# Bilocality in entanglement swapping: the common-pump error

The bilocality inequality $\sqrt{|I|}+\sqrt{|J|}\le 1$ is a statement about two independent sources. The attempt in Section 2 is **wrong**: it lets a common pump feed both sources and keeps the bound.

## 1. Network, conventions and quantum prediction

**Nodes.** Three NV nodes in diamond, Alice, Bob and Charlie, form a chain. Source 1 links Alice to Bob, and source 2 links Bob to Charlie. The network is treated as a model: one qubit at each end, two in the middle, ideal measurements, and an outcome at every node in every trial.

Alice chooses $x\in\{0,1\}$ and obtains $a=\pm1$. Charlie chooses $z\in\{0,1\}$ and obtains $c=\pm1$. Bob makes one fixed measurement with four outcomes, recorded as two signs $b_0,b_1$. Write $\langle A_xB_kC_z\rangle$ for the mean of $a\,b_k\,c$ at settings $x,z$, and define

$$I=\frac14\sum_{x,z}\langle A_xB_0C_z\rangle,\qquad J=\frac14\sum_{x,z}(-1)^{x+z}\langle A_xB_1C_z\rangle,\qquad S=\sqrt{|I|}+\sqrt{|J|}. \tag{1}$$

**Local models.** Source 1 sends a variable $\lambda_1$ to Alice and Bob. Source 2 sends $\lambda_2$ to Bob and Charlie. The settings are chosen independently of both variables. A model is *local* if

$$P(a,b_0,b_1,c|x,z)=\mathbb E\big[P(a|x,\lambda_1)\,P(b_0,b_1|\lambda_1,\lambda_2)\,P(c|z,\lambda_2)\big], \tag{2}$$

where $\mathbb E$ averages over a distribution $p(\lambda_1,\lambda_2)$. It is *bilocal* if, in addition,

$$p(\lambda_1,\lambda_2)=p_1(\lambda_1)\,p_2(\lambda_2). \tag{3}$$

Let $A_x(\lambda_1)$, $B_k(\lambda_1,\lambda_2)$ and $C_z(\lambda_2)$ be the mean outcomes at given variables; each lies in $[-1,1]$. Put $A_\pm=(A_0\pm A_1)/2$ and $C_\pm=(C_0\pm C_1)/2$. Then

$$I=\mathbb E[A_+B_0C_+],\qquad J=\mathbb E[A_-B_1C_-], \tag{4}$$

$$|A_+|+|A_-|=\max(|A_0|,|A_1|)\le1,\qquad |C_+|+|C_-|\le1. \tag{5}$$

Neither (4) nor (5) uses (3).

**Quantum prediction.** Let $\sigma_1,\sigma_2,\sigma_3$ be the Pauli matrices and $|\Psi^-\rangle=(|01\rangle-|10\rangle)/\sqrt2$. Source $i$ emits a Werner pair of visibility $V_i\in[0,1]$:

$$\rho_i=V_i|\Psi^-\rangle\langle\Psi^-|+(1-V_i)\frac{\mathbb 1}{4}=\frac14\Big(\mathbb 1-V_i\sum_{n=1}^3\sigma_n\otimes\sigma_n\Big).$$

The total state is $\rho_1\otimes\rho_2$, in the qubit order Alice, Bob, Bob, Charlie. Bob's full Bell measurement is the joint measurement of the commuting operators $\hat B_0=\sigma_3\otimes\sigma_3$ and $\hat B_1=\sigma_1\otimes\sigma_1$. The ends measure

$$\hat A_x=\frac{\sigma_3+(-1)^x\sigma_1}{\sqrt2},\qquad \hat C_z=\frac{\sigma_3+(-1)^z\sigma_1}{\sqrt2}.$$

Single-qubit Pauli means vanish, and $\mathrm{Tr}[\rho_i\,\sigma_m\otimes\sigma_n]=-V_i\delta_{mn}$. With $W=V_1V_2$ and unit vectors $\mathbf e,\mathbf f$,

$$\big\langle(\mathbf e\cdot\boldsymbol\sigma)\otimes\sigma_n\otimes\sigma_n\otimes(\mathbf f\cdot\boldsymbol\sigma)\big\rangle=W e_nf_n. \tag{6}$$

Hence $\langle A_xB_0C_z\rangle=W/2$ and $\langle A_xB_1C_z\rangle=(-1)^{x+z}W/2$. The correlator with $\hat B_0\hat B_1=-\sigma_2\otimes\sigma_2$ vanishes because $e_2=f_2=0$. A correlator that leaves out a node contains a single-qubit mean and vanishes too. The full table of probabilities is therefore

$$P_Q=\frac1{16}\Big[1+\frac W2\,ac\,\big(b_0+(-1)^{x+z}b_1\big)\Big], \tag{7}$$

and

$$I=J=\frac W2,\qquad S_Q=\sqrt{2V_1V_2}. \tag{8}$$

Take assumed visibilities $V_1=$ 0.85 and $V_2=$ 0.80. They give $W=$ 0.680 and $S_Q=$ 1.166. These values, and the verdicts drawn from them, belong to the model network.

## 2. The wrong attempt

**This argument is wrong, and so is its conclusion.**

Let one pump laser drive both sources. Describe it by a classical variable $\mu$, drawn anew in each trial with probability $p_\mu$, independent of the settings and available to both sources.

*Line 1.* At a fixed state of the pump the sources act independently:

$$p(\lambda_1,\lambda_2)=\sum_\mu p_\mu\,p_1(\lambda_1|\mu)\,p_2(\lambda_2|\mu). \tag{L1}$$

*Line 2.* Let $I_\mu,J_\mu$ be the averages (4) at fixed $\mu$. Let $\alpha_\pm(\mu)$ and $\gamma_\pm(\mu)$ be the means of $|A_\pm|$ and $|C_\pm|$ at fixed $\mu$. Since $|B_k|\le1$, we have $|I_\mu|\le\alpha_+(\mu)\gamma_+(\mu)$ and $|J_\mu|\le\alpha_-(\mu)\gamma_-(\mu)$. The Cauchy–Schwarz inequality and (5) give

$$\sqrt{|I_\mu|}+\sqrt{|J_\mu|}\le1. \tag{L2}$$

*Line 3.* The recorded correlators are averages over the pump:

$$I=\sum_\mu p_\mu I_\mu,\qquad J=\sum_\mu p_\mu J_\mu. \tag{L3}$$

*Line 4.* "A bound that holds for every $\mu$ holds for the average":

$$\sqrt{|I|}+\sqrt{|J|}\;\le\;\sum_\mu p_\mu\Big(\sqrt{|I_\mu|}+\sqrt{|J_\mu|}\Big)\;\le\;1. \tag{L4}$$

**Wrong answer.** "A common pump leaves the bound $S\le1$ intact. Any $V_1V_2>1/2$ excludes local models with shared randomness, and the model network excludes them by a margin of 0.166 in $S$."

## 3. The symptom

A classical strategy that meets every premise of the attempt breaks its bound.

Let $\lambda_i=(s_i,m_i)$. Here $s_1,s_2$ are fair signs, independent of each other and of the bits $m_1,m_2\in\{0,1\}$. Fix $v\in[0,1]$, and let the nodes respond as follows.

- Alice outputs $a=s_1(-1)^{m_1x}$.
- Charlie outputs $c=s_2(-1)^{m_2z}$.
- Bob sets $b_{m_1}=s_1s_2$ with probability $(1+v)/2$ and $b_{m_1}=-s_1s_2$ otherwise. His other sign is a fresh fair coin.

For $m_1=0$ we have $(A_+,A_-)=(s_1,0)$, and for $m_1=1$ we have $(A_+,A_-)=(0,s_1)$. The same holds for Charlie with $s_2$ and $m_2$. From (4),

$$I=v\Pr(m_1=m_2=0),\qquad J=v\Pr(m_1=m_2=1). \tag{9}$$

Now let the pump supply one fair bit, and set $m_1=m_2=\mu$. This distribution has the form (L1). It gives $I=J=v/2$, so at $v=1$

$$S=\sqrt2>1.$$

The agreement with quantum theory extends to the whole table. Averaging over $s_1,s_2$ at fixed $\mu$ gives

$$P_{\mu=0}=\frac1{16}\big[1+v\,ac\,b_0\big],\qquad P_{\mu=1}=\frac1{16}\big[1+v\,(-1)^{x+z}ac\,b_1\big].$$

At $v=W$ the equal mixture of these two tables is (7). One shared bit thus reproduces every probability of the swapping experiment at these settings, for any visibilities. The attempt claims to exclude a class of models that contains a model of the data.

## 4. The faulty line

Lines 1 to 3 are correct. The first inequality in (L4) is false.

The square root is concave, so Jensen's inequality reads

$$\sqrt{\sum_\mu p_\mu|I_\mu|}\;\ge\;\sum_\mu p_\mu\sqrt{|I_\mu|},$$

and likewise for $J$. When all $I_\mu$ and $J_\mu$ are nonnegative, the true inequality runs opposite to the one written in (L4).

For the shared bit with $v=1$, the two branches are $(I_\mu,J_\mu)=(1,0)$ and $(0,1)$. Each has $S=1$, while their midpoint has $S=\sqrt2$. The region $S\le1$ is not convex, and averaging over a pump can leave it.

The same fault shows in the factorisation. Write $\alpha_\pm=\mathbb E|A_\pm|$ and $\gamma_\pm=\mathbb E|C_\pm|$ for the full averages. Under (L1),

$$\mathbb E\big[|A_\pm||C_\pm|\big]=\alpha_\pm\gamma_\pm+\mathrm{Cov}_\mu\big(\alpha_\pm(\mu),\gamma_\pm(\mu)\big).$$

For the shared bit the product is $1/4$ and the covariance is another $1/4$. Independence at fixed $\mu$ does not remove this term. Indeed (L1) places no restriction on $p(\lambda_1,\lambda_2)$, since the choice $\mu=(\lambda_1,\lambda_2)$ puts any joint distribution in that form.

## 5. The mended derivation

### Independent sources

Assume (2), free settings and (3), with no conditioning on a common variable. From (4), $|B_k|\le1$ and the factorisation (3),

$$|I|\le\mathbb E\big[|A_+||C_+|\big]=\alpha_+\gamma_+,\qquad |J|\le\mathbb E\big[|A_-||C_-|\big]=\alpha_-\gamma_-.$$

The Cauchy–Schwarz inequality gives

$$S\le\sqrt{\alpha_+\gamma_+}+\sqrt{\alpha_-\gamma_-}\le\sqrt{(\alpha_++\alpha_-)(\gamma_++\gamma_-)}.$$

By (5) each bracket is at most 1. Hence

$$\boxed{\sqrt{|I|}+\sqrt{|J|}\le1\quad\text{for bilocal models.}} \tag{10}$$

The bound is attained. In (9) take $v=1$ and independent bits, each equal to 0 with probability $u$. Then $I=u^2$, $J=(1-u)^2$ and $S=1$.

By (8), two Werner pairs violate (10) for $V_1V_2>1/2$. The violation excludes the conjunction of locality, free settings and source independence.

### Unrestricted shared randomness

Drop (3). Equations (4) and (5) still give

$$|I|+|J|\le\mathbb E\big[(|A_+|+|A_-|)(|C_+|+|C_-|)\big]\le1. \tag{11}$$

Therefore $S\le\sqrt{2(|I|+|J|)}\le\sqrt2$, and the shared bit attains this value. The Werner pairs have $|I|+|J|=W\le1$, so they satisfy (11) at every visibility.

### Shared randomness of bounded weight

Suppose the pump can correlate the sources in a fraction $\varepsilon\le1/2$ of the trials:

$$p=(1-\varepsilon)\,p_1p_2+\varepsilon\,q,$$

with $q(\lambda_1,\lambda_2)$ an arbitrary distribution. The first part obeys (10), so its $|I|$ and $|J|$ are at most $u^2$ and $(1-u)^2$ for some $u\in[0,1]$. The second part obeys (11), so its values are at most $t$ and $1-t$ for some $t\in[0,1]$. Thus

$$S\le g(u,t)=\sqrt{(1-\varepsilon)u^2+\varepsilon t}+\sqrt{(1-\varepsilon)(1-u)^2+\varepsilon(1-t)}.$$

Each root is the length of a vector that is affine in $u$. So $g$ is convex in $u$ and takes its maximum at $u=0$ or $u=1$. The symmetry $(u,t)\to(1-u,1-t)$ lets us take $u=1$.

There $g=\sqrt{1-r}+\sqrt r$ with $r=\varepsilon(1-t)\le\varepsilon$. This function increases for $r\le1/2$, so

$$S\le S_{\max}(\varepsilon)=\sqrt{1-\varepsilon}+\sqrt\varepsilon. \tag{12}$$

Strategy (9) attains the bound with $v=1$, taking $m_1=m_2=1$ with probability $\varepsilon$ and $m_1=m_2=0$ otherwise. As $\varepsilon\to0$, the excess $S_{\max}-1$ behaves as $\sqrt\varepsilon$.

Squaring (8) and (12), the Werner pairs violate (12) when

$$W>\frac12+\sqrt{\varepsilon(1-\varepsilon)}. \tag{13}$$

For a given $W>1/2$, this is the condition

$$\varepsilon<\varepsilon_*=\frac12-\sqrt{W(1-W)}. \tag{14}$$

### A test that tolerates the pump

Keep the measurements of Alice and Bob, and let Charlie measure $\hat C_0=\sigma_3$ and $\hat C_1=\sigma_1$. Define

$$K=\langle A_0B_0C_0\rangle+\langle A_1B_0C_0\rangle+\langle A_0B_1C_1\rangle-\langle A_1B_1C_1\rangle.$$

In a local model $K=2\,\mathbb E[A_+B_0C_0+A_-B_1C_1]$. By (5), $|K|\le2$ for any $p(\lambda_1,\lambda_2)$. Because $K$ is linear in the probabilities, this bound survives the average over $\mu$.

Equation (6) gives $K=2\sqrt2\,W$. The test is violated for $W>1/\sqrt2$.

## 6. Size of the error in the model NV network

The table compares $S_Q=$ 1.166 with the bound under each premise. The two intermediate weights $\varepsilon$ are assumed values.

| Premise on the sources | Bound on $S$ | $W$ must exceed | Model network, $W=$ 0.680 |
|---|---|---|---|
| independent | 1 | 1/2 | violates |
| $\varepsilon=$ 0.01 | 1.095 | 0.599 | violates |
| $\varepsilon=$ 0.05 | 1.198 | 0.718 | does not violate |
| unrestricted pump | 1.414 | 1 (unattainable) | does not violate |

**The bound.** With an unrestricted pump the true bound is $\sqrt2$, which lies 41.4 % above the claimed bound of 1. The claimed excess of 0.166 becomes a shortfall of 0.248.

**The tolerable correlation.** By (14), shared randomness in 3.35 % of the trials lets a local model reach $S_Q$. That model has $I=1-\varepsilon_*$ and $J=\varepsilon_*$, so it matches the value of $S$; the fair bit of Section 3 matches the whole table (7).

Condition (14) marks where the bound (12) crosses the quantum value, as the plot of $S_{\max}$ against $\varepsilon$ on a logarithmic axis shows for the model network with $W=$ 0.680. The true bound lies above the claimed bound of 1 for every $\varepsilon>0$ and reaches $\sqrt2$ at $\varepsilon=1/2$. The value $S_Q=$ 1.166 violates it only to the left of the crossing at $\varepsilon_*=$ 0.0335.

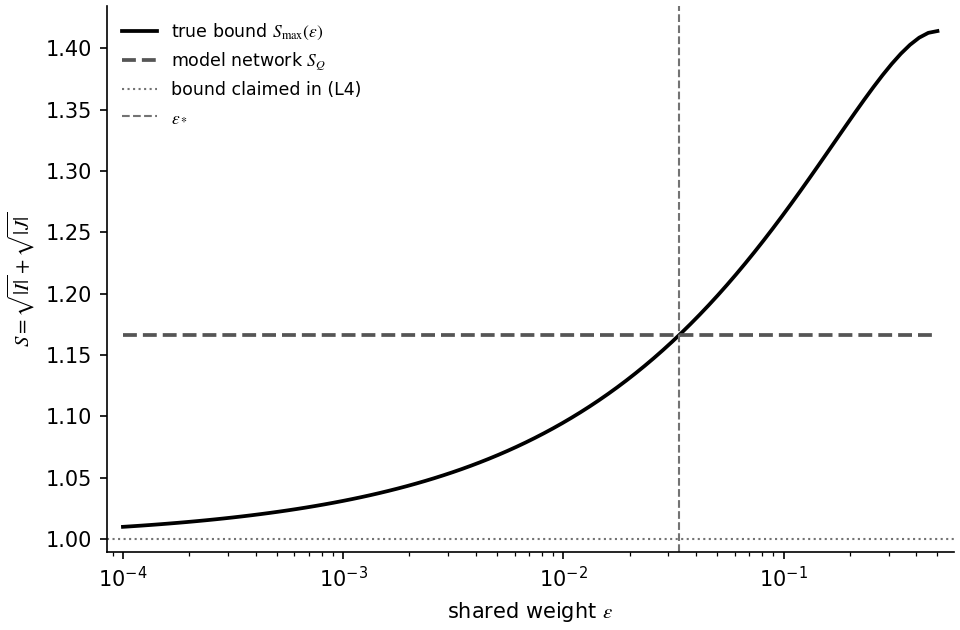

**The visibility.** For equal links the attempt claims that a visibility above 0.707 excludes local models with a common pump. The test $K$, which does exclude them, needs a visibility above 0.841. The model network has $K=$ 1.92, below the local bound of 2.

With $V_1=$ 0.85 and $V_2=$ 0.80, the correlations (7) exclude bilocal models and local models with shared weight $\varepsilon<\varepsilon_*$. They do not exclude local models with an unrestricted common pump.